# Cross-polarised specular reflection as a test for grating asymmetry

The sum of the two cross-polarised specular amplitudes of a reciprocal periodic structure vanishes at every azimuth if the structure has a twofold axis along its normal. A nonzero sum therefore proves that this axis is missing. This guide derives the statement, finds where the test is blind, and applies it to metal lines with unequal sidewall angles. At each **Predict** prompt, commit to an answer before reading on.

## 1. Premises and axes

The sample is periodic in $x$ and $y$, and $\hat z$ points out of it into vacuum. Fields vary as $e^{-i\omega t}$. The premises are:

- The materials are linear, with symmetric permittivity and permeability tensors $\varepsilon$ and $\mu$. Absorption is allowed.
- Below the structure lies a homogeneous, isotropic, nonmagnetic half-space without incoming waves.
- Each incident plane wave has one response, and no diffraction order travels exactly parallel to the surface.

Light arrives at polar angle $\theta$, with $0<\theta<\pi/2$, and azimuth $\phi$. With $\hat u=(\cos\phi,\sin\phi,0)$, the incident and specular directions are

$$\hat k_i=\sin\theta\,\hat u-\cos\theta\,\hat z,\qquad \hat k_r=\sin\theta\,\hat u+\cos\theta\,\hat z .$$

The polarisation axes follow from $\hat s=\hat z\times\hat u$ and $\hat p=\hat s\times\hat k$:

$$\hat s=(-\sin\phi,\cos\phi,0),\quad \hat p_i=-\cos\theta\,\hat u-\sin\theta\,\hat z,\quad \hat p_r=\cos\theta\,\hat u-\sin\theta\,\hat z .$$

Let $\mathsf R(\phi)$ turn the incident field vector into the specular field vector. The first index of an amplitude names the reflected polarisation and the second the incident one:

$$r_{sp}=\hat s\cdot\mathsf R\,\hat p_i,\qquad r_{ps}=\hat p_r\cdot\mathsf R\,\hat s .$$

## 2. A conserved flux for two fields

Take two source-free solutions at the same frequency. Maxwell's equations are $\nabla\times\mathbf E=i\omega\mu\mathbf H$ and $\nabla\times\mathbf H=-i\omega\varepsilon\mathbf E$, so

$$\nabla\cdot(\mathbf E_1\times\mathbf H_2)=i\omega\,\mathbf H_2\cdot\mu\mathbf H_1+i\omega\,\mathbf E_1\cdot\varepsilon\mathbf E_2 .$$

Since $\varepsilon$ and $\mu$ are symmetric, exchanging labels 1 and 2 leaves the right side unchanged. Subtraction gives

$$\nabla\cdot(\mathbf E_1\times\mathbf H_2-\mathbf E_2\times\mathbf H_1)=0. \tag{1}$$

**Predict.** Field 1 has the incident direction $\hat k_i(\phi)$. Which incident direction for field 2 retraces its specular path?

It is $-\hat k_r(\phi)=-\sin\theta\,\hat u-\cos\theta\,\hat z$, which equals $\hat k_i(\phi+\pi)$. The partner experiment has the same polar angle and an azimuth turned by half a revolution.

The lateral Bloch phases of the two fields are then opposite. Their product is periodic, and the fluxes through opposite side walls of a unit cell cancel. Integrating (1) over the cell leaves equal fluxes through a plane above the structure and a plane below it.

In the homogeneous regions each field is a sum of plane waves. The integral over the cell keeps only pairs with opposite lateral wave vectors. Let such a pair have amplitudes $\mathbf a,\mathbf b$ and wave vectors

$$\mathbf K=(\mathbf q,\kappa),\qquad \mathbf K'=(-\mathbf q,\kappa'),\qquad \kappa'=\pm\kappa .$$

With $\mathbf H=\mathbf K\times\mathbf E/(\omega\mu_0)$, the $z$ flux per area, apart from the factor $e^{i(\kappa+\kappa')z}$, is $\Phi/(\omega\mu_0)$, where

$$\Phi=\hat z\cdot[\mathbf a\times(\mathbf K'\times\mathbf b)-\mathbf b\times(\mathbf K\times\mathbf a)]
=(\kappa'-\kappa)\,\mathbf a\cdot\mathbf b-b_z\,\mathbf a\cdot\mathbf K'+a_z\,\mathbf b\cdot\mathbf K .$$

Two cases follow from transversality, $\mathbf a\cdot\mathbf K=\mathbf b\cdot\mathbf K'=0$.

- **Same vertical sense, $\kappa'=\kappa$.** Here $\mathbf K+\mathbf K'=2\kappa\hat z$, so $\mathbf a\cdot\mathbf K'=2\kappa a_z$ and $\mathbf b\cdot\mathbf K=2\kappa b_z$. The terms cancel and $\Phi=0$.
- **Opposite vertical sense, $\kappa'=-\kappa$.** Here $\mathbf K'=-\mathbf K$, the last two terms vanish, and $\Phi=-2\kappa\,\mathbf a\cdot\mathbf b$.

The algebra holds for complex $\kappa$ too, so it covers evanescent orders.

## 3. Reciprocity for the specular order

Below the structure both fields contain outgoing waves only. Every pair has the same vertical sense, and the lower flux is zero. The upper flux must therefore be zero as well.

Above, let the incident amplitudes be $\mathbf a$ for field 1 and $\mathbf b$ for field 2. Pairs of two incident waves or two reflected waves contribute nothing. The two mixed pairs remain. With $k_0=\omega/c$,

$$2k_0\cos\theta\,\mathbf a\cdot\mathsf R(\phi+\pi)\mathbf b-2k_0\cos\theta\,\mathbf b\cdot\mathsf R(\phi)\mathbf a=0 .$$

Hence

$$\mathbf b\cdot\mathsf R(\phi)\,\mathbf a=\mathbf a\cdot\mathsf R(\phi+\pi)\,\mathbf b . \tag{2}$$

**Predict.** Equation (2) has no minus sign. Will one appear when it is written with $s$ and $p$ amplitudes?

Replacing $\phi$ by $\phi+\pi$ reverses $\hat u$ and gives

$$\hat s(\phi+\pi)=-\hat s(\phi),\qquad \hat p_r(\phi+\pi)=\hat p_i(\phi).$$

Set $\mathbf a=\hat p_i(\phi)$ and $\mathbf b=\hat s(\phi)$ in (2). The left side is $r_{sp}(\phi)$. On the right, $\mathbf a$ is the reflected $p$ axis of the partner experiment, while $\mathbf b$ is minus its $s$ axis. Therefore

$$r_{sp}(\phi)=-r_{ps}(\phi+\pi). \tag{3}$$

The minus sign comes from the axes. If the reflected $p$ axis is defined with the opposite sign, $r_{ps}$ changes sign and (3) loses its minus sign.

## 4. What a twofold axis adds

Let $\mathsf D$ be the half-turn about a vertical axis, and suppose that it maps the structure onto itself. It turns a solution at azimuth $\phi$ into a solution at $\phi+\pi$, so $\mathsf R(\phi+\pi)=\mathsf D\,\mathsf R(\phi)\,\mathsf D^{-1}$. The lateral position of the axis does not matter: the incident and specular waves share one lateral wave vector, so a shift gives both the same phase.

The polarisation axes also rotate with $\mathsf D$. For example, $\mathsf D\hat p_i(\phi)=\cos\theta\,\hat u-\sin\theta\,\hat z=\hat p_i(\phi+\pi)$. All four amplitudes therefore repeat after a half-turn, and in particular $r_{ps}(\phi+\pi)=r_{ps}(\phi)$. Define

$$\Sigma(\phi)=r_{sp}(\phi)+r_{ps}(\phi).$$

Equation (3) then gives

$$\boxed{\text{twofold axis along the normal}\;\Rightarrow\;\Sigma(\phi)=0\ \text{for every }\phi.} \tag{4}$$

The contrapositive is the test: under the premises of Section 1, $\Sigma\neq0$ at any azimuth excludes a twofold axis.

For a general reciprocal structure, (3) applied at $\phi+\pi$ gives $r_{ps}(\phi)=-r_{sp}(\phi+\pi)$, and hence

$$\Sigma(\phi)=r_{sp}(\phi)-r_{sp}(\phi+\pi). \tag{5}$$

The sum at one azimuth thus equals minus the change of $r_{sp}$ when the sample is turned by half a revolution. It also follows that $\Sigma(\phi+\pi)=-\Sigma(\phi)$.

## 5. Where the test is blind

Now let the structure consist of lines of one homogeneous, isotropic material that are uniform along $y$. A half-turn maps them onto themselves exactly when their profile is symmetric under $x\to-x$ about some vertical plane. Unequal sidewall angles break this symmetry.

**Predict.** Will an asymmetric profile show up when the plane of incidence is perpendicular to the lines, at $\phi=0$?

It will not. The mirror operation $y\to-y$ preserves the lines, whatever their profile. It sends azimuth $\phi$ to $-\phi$, carries the $p$ axes into the $p$ axes at $-\phi$, and carries $\hat s(\phi)$ into $-\hat s(-\phi)$. Each cross-polarised amplitude contains one $s$ axis, so

$$r_{sp}(-\phi)=-r_{sp}(\phi),\qquad r_{ps}(-\phi)=-r_{ps}(\phi).$$

Both amplitudes vanish at $\phi=0$. A zero sum there carries no information about the profile, so the converse of (4) at a single azimuth is false.

With the plane of incidence along the lines, $\phi=\pi/2$, equation (3) and the mirror rule give

$$r_{sp}(\pi/2)=-r_{ps}(3\pi/2)=-r_{ps}(-\pi/2)=r_{ps}(\pi/2).$$

The two amplitudes are equal there, and $\Sigma=2r_{sp}$.

## 6. A model for leaning metal lines

To obtain numbers, add these model premises:

- The lines stand free in vacuum with pitch $\Lambda$.
- Their cross-section is small enough for the phase across it to be dropped.
- Each line responds to the incident field alone.

If a line has the dipole moment $\varepsilon_0\boldsymbol\alpha\mathbf E$ per length, the array has the mean dipole density per area

$$\mathbf P=\varepsilon_0\boldsymbol\chi\mathbf E,\qquad \boldsymbol\chi=\boldsymbol\alpha/\Lambda .$$

The flux argument also gives the radiated wave. Let field 1 be radiated by $\mathbf P$, with specular amplitude $\mathbf A$. Let field 2 be a plane wave in empty space with direction $-\hat k_r$ and amplitude $\mathbf b$. The current density per area $-i\omega\mathbf P$ adds the source $-i\omega\mathbf P\cdot\mathbf b$ to the flux balance. Below the array both waves travel downwards and the flux is zero. Above it the senses are opposite, so

$$-\frac{2k_0\cos\theta}{\omega\mu_0}\,\mathbf A\cdot\mathbf b=-i\omega\,\mathbf P\cdot\mathbf b
\quad\Rightarrow\quad
\mathbf A\cdot\mathbf b=\frac{ik_0}{2\varepsilon_0\cos\theta}\,\mathbf P\cdot\mathbf b .$$

Here $\omega^2\mu_0\varepsilon_0=k_0^2$ was used. Choosing $\mathbf b$ along a reflected polarisation axis gives

$$r_{sp}=\frac{ik_0}{2\cos\theta}\,\hat s\cdot\boldsymbol\chi\,\hat p_i,\qquad r_{ps}=\frac{ik_0}{2\cos\theta}\,\hat p_r\cdot\boldsymbol\chi\,\hat s .$$

For lines along $y$, the nonzero elements of the symmetric tensor are $\chi_{xx},\chi_{yy},\chi_{zz}$ and $\chi_{xz}=\chi_{zx}$. Multiplying out,

$$\begin{aligned}
r_{sp}&=\frac{ik_0}{2\cos\theta}\left[\cos\theta\sin\phi\cos\phi\,(\chi_{xx}-\chi_{yy})+\sin\theta\sin\phi\,\chi_{xz}\right],\\
r_{ps}&=\frac{ik_0}{2\cos\theta}\left[-\cos\theta\sin\phi\cos\phi\,(\chi_{xx}-\chi_{yy})+\sin\theta\sin\phi\,\chi_{xz}\right].
\end{aligned}$$

**Predict.** Which term survives in the sum?

The in-plane anisotropy, which symmetric lines also possess, cancels. The element that couples $x$ to $z$ remains:

$$\Sigma=ik_0\tan\theta\,\sin\phi\;\chi_{xz}. \tag{6}$$

## 7. From sidewall angles to $\chi_{xz}$

Let the cross-section be a trapezoid of height $H$ and bottom width $w$. The interior base angles are $\gamma_L$ at the left and $\gamma_R$ at the right. The top width $v$ and the slope $t$ of the centre line are

$$v=w-H(\cot\gamma_L+\cot\gamma_R),\qquad t=\tfrac12(\cot\gamma_L-\cot\gamma_R).$$

The area is $A=H(w+v)/2$. Integration over the trapezoid gives the central second moments per area:

$$M_{zz}=\frac{H^2(w^2+4wv+v^2)}{18(w+v)^2},\quad M_{xz}=tM_{zz},\quad M_{xx}=t^2M_{zz}+\frac{w^2+v^2}{24}.$$

The second relation holds because the mean $x$ at height $z$ lies on the centre line. In the third, the last term is the mean of (local width)$^2/12$, weighted by area.

As a further model premise, replace the trapezoid by an ellipse of equal area $A$, with the same principal directions and the same ratio of principal moments. The principal moments are

$$m_{1,2}=\tfrac12\left[M_{xx}+M_{zz}\pm\sqrt{(M_{zz}-M_{xx})^2+4M_{xz}^2}\right].$$

An ellipse with semi-axes $a_1,a_2$ has moments $a_1^2/4,\ a_2^2/4$, so $\rho=a_1/a_2=\sqrt{m_1/m_2}$. For an elliptic cylinder in a uniform transverse static field, the depolarisation factors and polarisabilities are

$$L_1=\frac1{1+\rho},\quad L_2=\frac{\rho}{1+\rho},\quad \alpha_j=\frac{A(\varepsilon_m-1)}{1+L_j(\varepsilon_m-1)},$$

where $\varepsilon_m$ is the relative permittivity of the metal. The projector on the first principal axis is $(\mathsf M-m_2\mathsf 1)/(m_1-m_2)$. Hence

$$\chi_{xz}=\frac{(\alpha_1-\alpha_2)M_{xz}}{\Lambda(m_1-m_2)},\qquad
\chi_{xx}=\frac1\Lambda\left[\alpha_2+\frac{(\alpha_1-\alpha_2)(M_{xx}-m_2)}{m_1-m_2}\right].$$

Along the line, continuity of the tangential field gives $\chi_{yy}=A(\varepsilon_m-1)/\Lambda$.

**Predict.** What happens to $\Sigma$ if the two sidewall angles are exchanged?

The slope $t$ changes sign, while $m_1$, $m_2$ and $A$ stay the same. So $\chi_{xz}$ and $\Sigma$ change sign. Equal angles give $t=0$ and $\Sigma=0$.

## 8. Numerical illustration at 405 nm

Copper lines are represented by a model metal with an assumed relative permittivity of real part −3.5 and imaginary part 5. The results belong to this model. The given conditions are:

| Quantity | Value |
|---|---|
| Bottom width $w$ | 18 nm |
| Height $H$ | 24 nm |
| Pitch $\Lambda$ | 200 nm |
| Base angles $\gamma_L$, $\gamma_R$ | 75°, 88° |
| Polar angle $\theta$ | 50° |
| Azimuth $\phi$ | 45° |

The top width is 10.7 nm and the centre-line slope is 0.117. The principal moments give the axis ratio $\rho=$ 1.64. The coupling element $\chi_{xz}$ has real part 0.394 nm and imaginary part 0.261 nm.

The amplitudes, in percent of the incident amplitude, are:

| Azimuth | Amplitude | Real part | Imaginary part |
|---|---|---|---|
| 45° | $r_{sp}$ | 2.893 | 4.522 |
| 45° | $r_{ps}$ | -3.234 | -4.007 |
| 45° | $\Sigma$ | -0.341 | 0.515 |
| 225° | $r_{ps}$ | -2.893 | -4.522 |

The first and last rows have opposite signs, as (3) requires. The sum has magnitude 0.618 percent, smaller than that of either cross-polarised amplitude at 45°. It is nonzero, so the model lines have no twofold axis along the normal: the unequal sidewalls are detected at a single azimuth.

The sum $\Sigma$ is compared with the two amplitudes $r_{sp}$ and $r_{ps}$ over a full turn in azimuth; imaginary parts are plotted for the same model lines, with the wavelength fixed at 405 nm and the polar angle at 50°. The large contributions of opposite sign cancel and leave a small sine curve. It vanishes at 0° and 180°, where the test is blind, and is strongest at 90° and 270°, where the two amplitudes are equal.

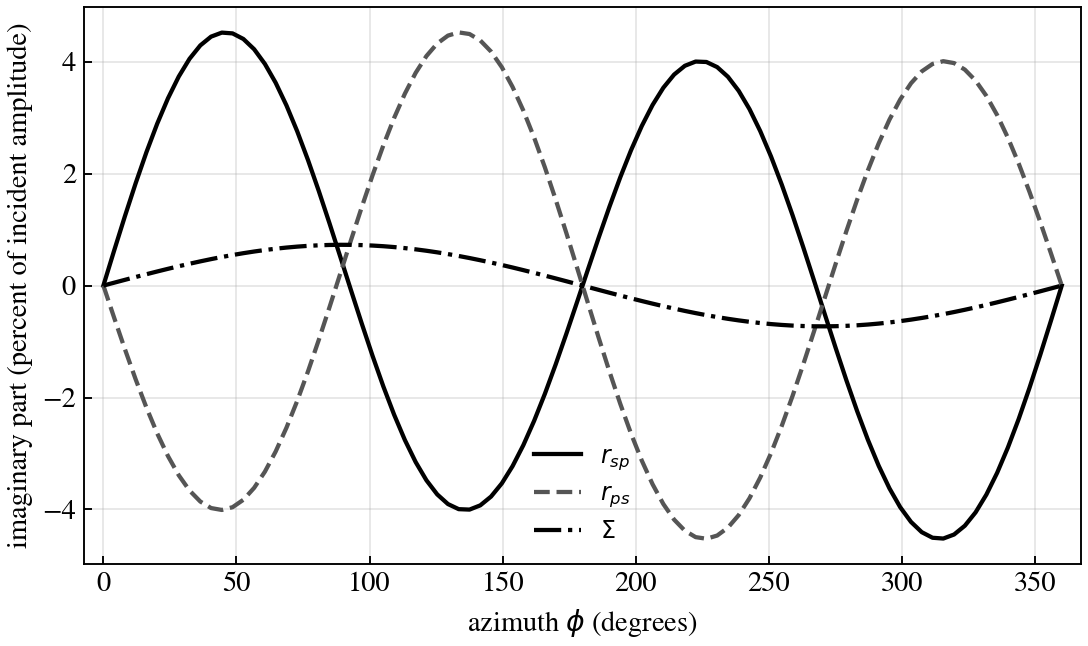

